## Branch strengths and e/f structure of bands with a Π state

### Premises and conventions

1. The molecule is linear, in a closed-shell $\Sigma^+$ electronic state. Nuclear hyperfine structure is left out.
2. The state is a product of a vibrational function $|v,l\rangle$, where $l\hbar$ is the vibrational angular momentum about the axis, and a rotational function. A third Euler angle is retained, and the molecule-frame projection of the total angular momentum is restricted to $k=l$, so that $J\ge|l|$. The rotational functions are
$$|J,l,M\rangle=\sqrt{\frac{2J+1}{8\pi^2}}\;D^{J*}_{M l}(\phi,\theta,\chi).$$
3. Upper-state quantities carry one prime, lower-state quantities two primes. In line labels $J$ means $J''$, and P, Q, R denote $J'-J''=-1,0,+1$.
4. Energies are given as wavenumbers. Centrifugal distortion is left out, and vibrational transition moments do not depend on $J$.
5. A level is called e if its parity under inversion $E^*$ of all space-fixed coordinates is $+(-1)^J$, and f if it is $-(-1)^J$.

### The strength as a coupling probability

The molecule-frame dipole components are $\mu_0=\mu_z$ and $\mu_{\pm1}=\mp(\mu_x\pm i\mu_y)/\sqrt2$. The space-fixed components are
$$\mu_A=\sum_{s}D^{1*}_{As}\,\mu_s ,\qquad A=-1,0,1 .$$
Axial symmetry makes the vibrational moment $\mathcal M_s=\langle v',l'|\mu_s|v'',l''\rangle$ vanish unless $s=l'-l''$. At most one value of $s$ therefore remains for each pair $(l',l'')$.

The product theorem for rotation matrices reads
$$D^{J*}_{M l}D^{1*}_{A s}=\sum_{J'}\langle J M\,1 A|J'M'\rangle\langle J l\,1 s|J'l'\rangle D^{J'*}_{M'l'},$$
with $M'=M+A$ and $l'=l+s$. The orthogonality integral of two matrices $D^{J'}$ equals $8\pi^2/(2J'+1)$. Together with the normalisation of the two rotational functions this gives
$$\langle J'l'M'|\mu_A|J l M\rangle=\mathcal M_s\sqrt{\frac{2J+1}{2J'+1}}\;\langle J M\,1 A|J'M'\rangle\langle J l\,1 s|J'l'\rangle .$$

The line strength is the sum of the squared moduli over $M$, $M'$ and $A$. For each $M'$ the squares $\langle JM\,1A|J'M'\rangle^2$ sum to one, so their full sum is $2J'+1$. Hence
$$S(J'l'\leftarrow Jl)=|\mathcal M_s|^2(2J+1)\,p_{J'},\qquad p_{J'}=\langle Jl\,1s|J'l'\rangle^2. \tag{1}$$

### The three probabilities

The numbers $p_{J'}$ follow from an auxiliary problem: an angular momentum $\mathbf J$ in the state $|J,l\rangle$ is coupled to a unit angular momentum $\mathbf S$ in the state $|1,s\rangle$, with $\hbar=1$ and ordinary commutation rules for both. Then $p_{J'}$ is the probability of finding the total angular momentum $J'$. Consider
$$X=2\,\mathbf J\cdot\mathbf S=2J_zS_z+J_+S_-+J_-S_+ .$$
Its eigenvalue for total angular momentum $J'$ is $J'(J'+1)-J(J+1)-2$, which gives
$$x_R=2J,\qquad x_Q=-2,\qquad x_P=-2(J+1).$$

The ladder terms change $l$ and $s$ and have no diagonal element, so $\langle X\rangle=2ls$. The three terms of $X$ acting on $|J,l\rangle|1,s\rangle$ produce mutually orthogonal vectors. Adding their squared lengths gives
$$\langle X^2\rangle=4l^2s^2+[J(J+1)-l(l+1)][2-s(s-1)]+[J(J+1)-l(l-1)][2-s(s+1)]. \tag{2}$$

For $J\ge1$ the three eigenvalues are distinct. The polynomial that equals one at one eigenvalue and zero at the other two projects out the corresponding probability:
$$p_Q=\frac{\langle (X-x_R)(X-x_P)\rangle}{(x_Q-x_R)(x_Q-x_P)}=\frac{4J(J+1)-2\langle X\rangle-\langle X^2\rangle}{4J(J+1)},$$
$$p_R=\frac{\langle (X-x_Q)(X-x_P)\rangle}{(x_R-x_Q)(x_R-x_P)}=\frac{\langle X^2\rangle+(2J+4)\langle X\rangle+4(J+1)}{4(J+1)(2J+1)},$$
$$p_P=\frac{\langle (X-x_R)(X-x_Q)\rangle}{(x_P-x_R)(x_P-x_Q)}=\frac{\langle X^2\rangle+(2-2J)\langle X\rangle-4J}{4J(2J+1)} .$$

**Perpendicular step from $l=0$.** With $s=\pm1$, $\langle X\rangle=0$ and equation (2) gives $\langle X^2\rangle=2J(J+1)$. Substitution yields
$$p_P=\frac{J-1}{2(2J+1)},\qquad p_Q=\frac12,\qquad p_R=\frac{J+2}{2(2J+1)}. \tag{3}$$

**Parallel step with $l'=l''=l$.** With $s=0$, $\langle X\rangle=0$ and equation (2) gives $\langle X^2\rangle=4[J(J+1)-l^2]$. Substitution yields
$$p_P=\frac{J^2-l^2}{J(2J+1)},\qquad p_Q=\frac{l^2}{J(J+1)},\qquad p_R=\frac{(J+1)^2-l^2}{(J+1)(2J+1)}. \tag{4}$$

Each set sums to one. For $J=0$, which requires $l=0$, coupling to a unit angular momentum gives $J'=1$ alone, so $p_R=1$ and there is no P or Q line.

### Parity and the e/f selection rules

Inversion reverses the sense of the vibrational angular momentum relative to the molecular axis. With suitable phases,
$$E^*|v,l;J,M\rangle=\eta(-1)^J|v,-l;J,M\rangle,\qquad \eta=\pm1,$$
where $\eta$ is independent of $J$. For a Π state, $|l|=1$, the normalised combinations
$$|J,e\rangle=\frac{|l\rangle+\eta|-l\rangle}{\sqrt2},\qquad |J,f\rangle=\frac{|l\rangle-\eta|-l\rangle}{\sqrt2}$$
have parities $+(-1)^J$ and $-(-1)^J$. Each $J\ge1$ of a Π state thus has one e and one f level. A $\Sigma^+$ vibrational state has $l=0$ and parity $(-1)^J$, so all its levels are e.

The space-fixed dipole components change sign under $E^*$, and an allowed transition must change parity. If $J$ changes by one, the factor $(-1)^J$ supplies the sign change and the e/f label is kept. If $J$ is unchanged, the label must change:
$$\text{P, R: } e\leftrightarrow e,\; f\leftrightarrow f;\qquad \text{Q: } e\leftrightarrow f. \tag{5}$$

### Strengths of the Π ← Σ⁺ band

A lower level with $l=0$ reaches both $l'=+1$ and $l'=-1$. Reflection in a plane containing the axis interchanges these functions, so the two moments have a common modulus $|\mathcal M_1|$. The total strength into a given $J'$ is the sum over the two functions $l'=\pm1$. This sum is unchanged if the e and f combinations are used as the basis instead. By rule (5) it belongs entirely to one of them: e for P and R, f for Q. Equations (1) and (3), with the factor 2 for the two values of $l'$, give for $J\ge1$
$$S_P=|\mathcal M_1|^2(J-1),\qquad S_Q=|\mathcal M_1|^2(2J+1),\qquad S_R=|\mathcal M_1|^2(J+2). \tag{6}$$
The sum is $2(2J+1)|\mathcal M_1|^2$, and Q carries half of it for every $J\ge1$. From $J=0$ there is one line, R(0), of strength $2|\mathcal M_1|^2$.

Let the population-weighted strength of a line be $S$ times the Boltzmann factor of its lower level, without the frequency and stimulated-emission factors. With $\theta=hcB''/(k_BT)$ and
$$Z=\sum_{J=0}^{\infty}(2J+1)e^{-\theta J(J+1)},$$
the Q lines contribute $(Z-1)|\mathcal M_1|^2$ and the whole band $2Z|\mathcal M_1|^2$, if all $J$ have equal nuclear-spin weight. The Q share is therefore
$$f_\perp=\frac12\left(1-\frac1Z\right). \tag{7}$$
The deficit from one half comes from $J=0$, which has no Q line.

### Splitting of the Π levels

Without coupling between $l=1$ and $l=-1$, both functions have the rotational energy $B[J(J+1)-1]$. As a further premise, they are coupled by an effective operator that is quadratic in the molecule-frame ladder components of $\mathbf J$. Two successive steps, $k=-1\to0\to1$, supply the factor
$$\sqrt{J(J+1)}\,\sqrt{J(J+1)}=J(J+1),$$
multiplied by a vibrational factor independent of $J$. Inversion symmetry makes the e and f combinations eigenfunctions of the resulting two-by-two block. Their energies lie symmetrically about the uncoupled value. The sign of the constant $q$ is fixed by the convention $F_f-F_e=qJ(J+1)$, so that
$$F_{e}(J)=B[J(J+1)-1]-\tfrac q2J(J+1),\qquad F_{f}(J)=B[J(J+1)-1]+\tfrac q2J(J+1). \tag{8}$$
The coefficients of $J(J+1)$ are the effective constants
$$B_e=B-\frac q2,\qquad B_f=B+\frac q2,\qquad B_f-B_e=q .$$

### The combination defect

For the Π ← Σ⁺ band let $\nu_c$ contain the vibrational energy difference and the constant $-B'$. Rules (5) and levels (8) give
$$R(J)=\nu_c+B'_e(J+1)(J+2)-B''J(J+1),$$
$$Q(J)=\nu_c+(B'_f-B'')J(J+1),$$
$$P(J)=\nu_c+B'_e\,J(J-1)-B''J(J+1).$$

For $J\ge2$ the lines $R(J)$ and $P(J)$ share a lower level, and
$$R(J)-P(J)=B'_e(4J+2).$$
P and R thus determine $B'_e$, whereas the upper constant in Q is $B'_f$.

Without splitting, $R(J)-Q(J)$ and $Q(J+1)-P(J+1)$ would both equal the upper interval between $J$ and $J+1$. With splitting they are
$$R(J)-Q(J)=F'_e(J+1)-F'_f(J),$$
$$Q(J+1)-P(J+1)=F'_f(J+1)-F'_e(J).$$
The combination defect is defined for $J\ge1$ as the second minus the first:
$$\Delta(J)=[Q(J+1)-P(J+1)]-[R(J)-Q(J)].$$
Collecting the levels of equal $J$ gives
$$\Delta(J)=[F'_f-F'_e]_{J+1}+[F'_f-F'_e]_{J}=q'(J+1)(J+2)+q'J(J+1),$$
and therefore
$$\boxed{\Delta(J)=2q'(J+1)^2.} \tag{9}$$
The lower-state energies have cancelled, and the sign of $\Delta$ is the sign of $q'$.

### The Π–Π band

In a parallel band between two Π states, $l=+1$ goes to $l=+1$ and $l=-1$ to $l=-1$, with moments of equal modulus $|\mathcal M_0|$. A lower e or f level contains each $l$ with probability one half. Summing the strengths into the two upper functions gives the value for a single $l$. By rule (5), this strength goes into one upper parity component. Equations (1) and (4) then give, for each lower e level and for each lower f level,
$$S_P=|\mathcal M_0|^2\frac{J^2-1}{J},\qquad S_Q=|\mathcal M_0|^2\frac{2J+1}{J(J+1)},\qquad S_R=|\mathcal M_0|^2\frac{(J+1)^2-1}{J+1}. \tag{10}$$
Their sum is $(2J+1)|\mathcal M_0|^2$. The Q share from one lower level is $1/[J(J+1)]$: one half at $J=1$, and decreasing as $J$ rises. For general $l'=l''=l$ the corresponding Q factor, normalised to the sum $2J+1$, is $l^2(2J+1)/[J(J+1)]$.

Compared with the constant one half in a Π ← Σ⁺ band, the Q share in a Π–Π band falls steeply with $J$, as the figure shows on a logarithmic scale for a single lower level without population weighting. The two shares coincide at $J=1$, but at $J=$ 15 the Π–Π share is only 0.417 %. The curves are guides between integer $J$, the only values that correspond to levels.

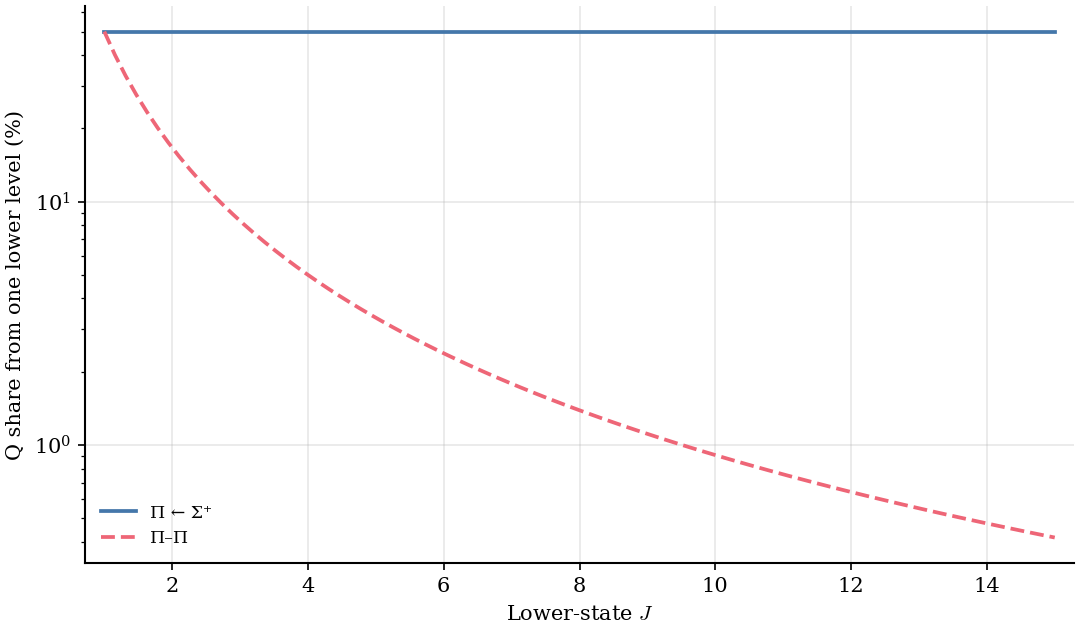

Each $J$ has two Q lines. Let $Q^e$ start from the lower e level and $Q^f$ from the lower f level. Their upper levels are f and e, respectively, so
$$Q^e(J)-Q^f(J)=(F'_f-F'_e)+(F''_f-F''_e)=(q'+q'')J(J+1). \tag{11}$$
If all four lines in the defect start from lower e levels, the lower energies cancel as before and $\Delta^e(J)=2q'(J+1)^2$. For lower f levels the upper labels are interchanged, and $\Delta^f(J)=-2q'(J+1)^2$.

### Numerical illustration: the 01¹1–01¹0 band of CO₂

In the label $v_1v_2^{|l|}v_3$, the transition 01¹1–01¹0 leaves $|l|=1$ unchanged and is a parallel Π–Π band. Take carbon dioxide as a process gas at 300 K, in the isotopologue $^{16}\mathrm O^{12}\mathrm C^{18}\mathrm O$. Its end nuclei are different, so exchange symmetry removes no rotational level, and e and f levels have equal nuclear-spin weights.

The model uses the assumed constants $B''=$ 0.4 cm$^{-1}$, $q''=$ 6 × 10⁻⁴ cm$^{-1}$ and $q'=$ 5 × 10⁻⁴ cm$^{-1}$. The numbers below belong to this model.

With $w_i(J)=\exp[-hcF''_i(J)/(k_BT)]$ for $i=e,f$, the population-weighted Q share is
$$f_Q=\frac{\displaystyle\sum_{J=1}^{\infty}\frac{2J+1}{J(J+1)}\,[w_e(J)+w_f(J)]}{\displaystyle\sum_{J=1}^{\infty}(2J+1)\,[w_e(J)+w_f(J)]}. \tag{12}$$
Inserting levels (8) gives $f_Q=$ 1.12 %. A Π ← Σ⁺ band with the same $B''$ and temperature has, by equation (7), $f_\perp=$ 49.9 %. The Q share of the hot band is smaller by a factor of 44.5.

At $J=$ 15 the following values result:

| Quantity | Value |
|---|---|
| Q share from one lower level, $1/[J(J+1)]$ | 0.417 % |
| Separation $Q^e(J)-Q^f(J)$ | 0.264 cm$^{-1}$ |
| Combination defect $\Delta^e(J)$ | 0.256 cm$^{-1}$ |
| Combination defect $\Delta^f(J)$ | −0.256 cm$^{-1}$ |

The weak Q branch follows from the factor $1/[J(J+1)]$ in the strengths, while the separation and the defects follow from the e/f splitting of the levels.